## Capillary pressure and work of adhesion of wettable plates

**Statement.** Two parallel plates in equilibrium with vapour at temperature $T$ and relative humidity $0<H<1$ attract with the constant pressure $p$ up to the gap $D_c$, and not beyond it:

$$p=\frac{RT}{V_m}\ln\frac1H,\qquad D_c=\frac{2\gamma\cos\theta\,V_m}{RT\ln(1/H)}.$$

The reversible work of separation per area from zero gap is independent of $H$:

$$W=pD_c=2\gamma\cos\theta.$$

Here $R$ is the gas constant, $V_m$ the liquid's molar volume, $\gamma$ its surface tension and $\theta<\pi/2$ its contact angle.

**Premises.** The plates are rigid and smooth; edge energies and direct forces between them are omitted. The liquid is a pure incompressible continuum, the gas is ideal, and the interfacial energies depend on neither gap nor humidity. At each gap the state of lower grand potential is taken.

**Problem.** Two hydrophilic silica surfaces for wafer bonding are separated in air at 298 K. The table lists the pressure plateau and the gap at which it ends, made up for this exercise, with independent standard errors; $T$ is taken as error-free. Find the model's $V_m$ and $\gamma\cos\theta$ with their errors, and check whether $W$ changes with humidity.

| Run | $H$ | $p$ (MPa) | $D_c$ (nm) |
|---|---|---|---|
| 1 | 0.50 ± 0.01 | 95 ± 2 | 1.40 ± 0.05 |
| 2 | 0.80 ± 0.01 | 30 ± 1 | 4.5 ± 0.1 |

**Solution.** Inversion gives $V_m=RT\ln(1/H)/p$ and $W=pD_c$, with errors of correlation coefficient $r$:

| Run | $V_m$ (cm³/mol) | $W$ (mJ/m²) | $r$ |
|---|---|---|---|
| 1 | 18.1 ± 0.6 | 133.0 ± 5.5 | −0.30 |
| 2 | 18.4 ± 1.2 | 135.0 ± 5.4 | −0.43 |

The pressures differ by a factor of 3.2, yet $W_2-W_1$ = (2.0 ± 7.7) mJ/m² is zero within its error. The mean of $W/2$, weighted by inverse variances, is $\gamma\cos\theta$ = (67.0 ± 1.9) mJ/m². Since $\gamma$ and $\theta$ enter through this product, the data do not separate them.

Does one work of separation describe both humidities? On logarithmic axes of $p$ against $D_c$, a constant $W$ is a line of slope $-1$, drawn here for $\gamma\cos\theta$ = 67.0 mJ/m² and for one standard error, 1.9 mJ/m², to either side. Run 1 ($H$ = 0.50, upper left) and run 2 ($H$ = 0.80, lower right) both lie within this band: in more humid air the attraction is weaker but reaches farther, and the product $pD_c$ stays the same within its error.

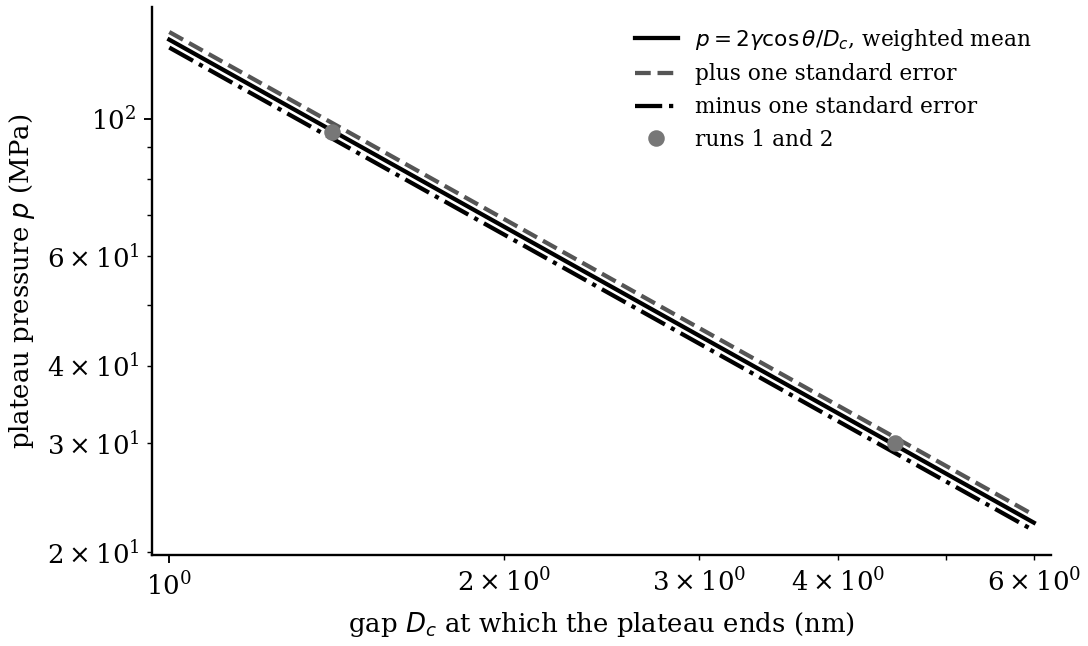

**Proof of the statement.** Let $H$ refer to saturation over flat liquid at the total gas pressure $P_0$. Relative to that state, the chemical potential is $RT\ln H$ in the vapour and $V_m(P_l-P_0)$ in liquid at pressure $P_l$. Equating them gives

$$P_0-P_l=\frac{RT}{V_m}\ln\frac1H.$$

The grand potential per area is $2\gamma_{sl}-P_lD$ for a filled gap of width $D$ and $2\gamma_{sv}-P_0D$ for an empty one, where $\gamma_{sl}$ and $\gamma_{sv}$ are the solid–liquid and solid–vapour energies. With Young's equation, $\gamma_{sv}-\gamma_{sl}=\gamma\cos\theta$, filled minus empty is

$$\Delta\Omega=(P_0-P_l)D-2\gamma\cos\theta.$$

The gap is filled while $\Delta\Omega<0$, that is, for $D<D_c$. There the attraction is $d\Delta\Omega/dD=P_0-P_l=p$; the empty gap exerts none. Hence $W=\int_0^{D_c}p\,dD=2\gamma\cos\theta$.

**Propagation of errors.** To first order, logarithmic differentiation of the inverted formulas gives

$$\frac{\delta V_m}{V_m}=-\frac{\delta H}{H\ln(1/H)}-\frac{\delta p}{p},\qquad \frac{\delta W}{W}=\frac{\delta p}{p}+\frac{\delta D_c}{D_c}.$$

With standard errors $\sigma$, put $a=\sigma_p/p$, $b=\sigma_D/D_c$ and $k=\sigma_H/[H\ln(1/H)]$. Averaging the squares and the product over independent errors yields

$$\frac{\sigma_V}{V_m}=\sqrt{a^2+k^2},\qquad \frac{\sigma_W}{W}=\sqrt{a^2+b^2},\qquad r=-\frac{a^2}{\sqrt{(a^2+k^2)(a^2+b^2)}}.$$

The shared pressure reading makes $r$ negative. The humidity error contributes $k$ = 2.9 % to $V_m$ in run 1 and 5.6 % in run 2, in each case more than the pressure error, and it does not enter $W$.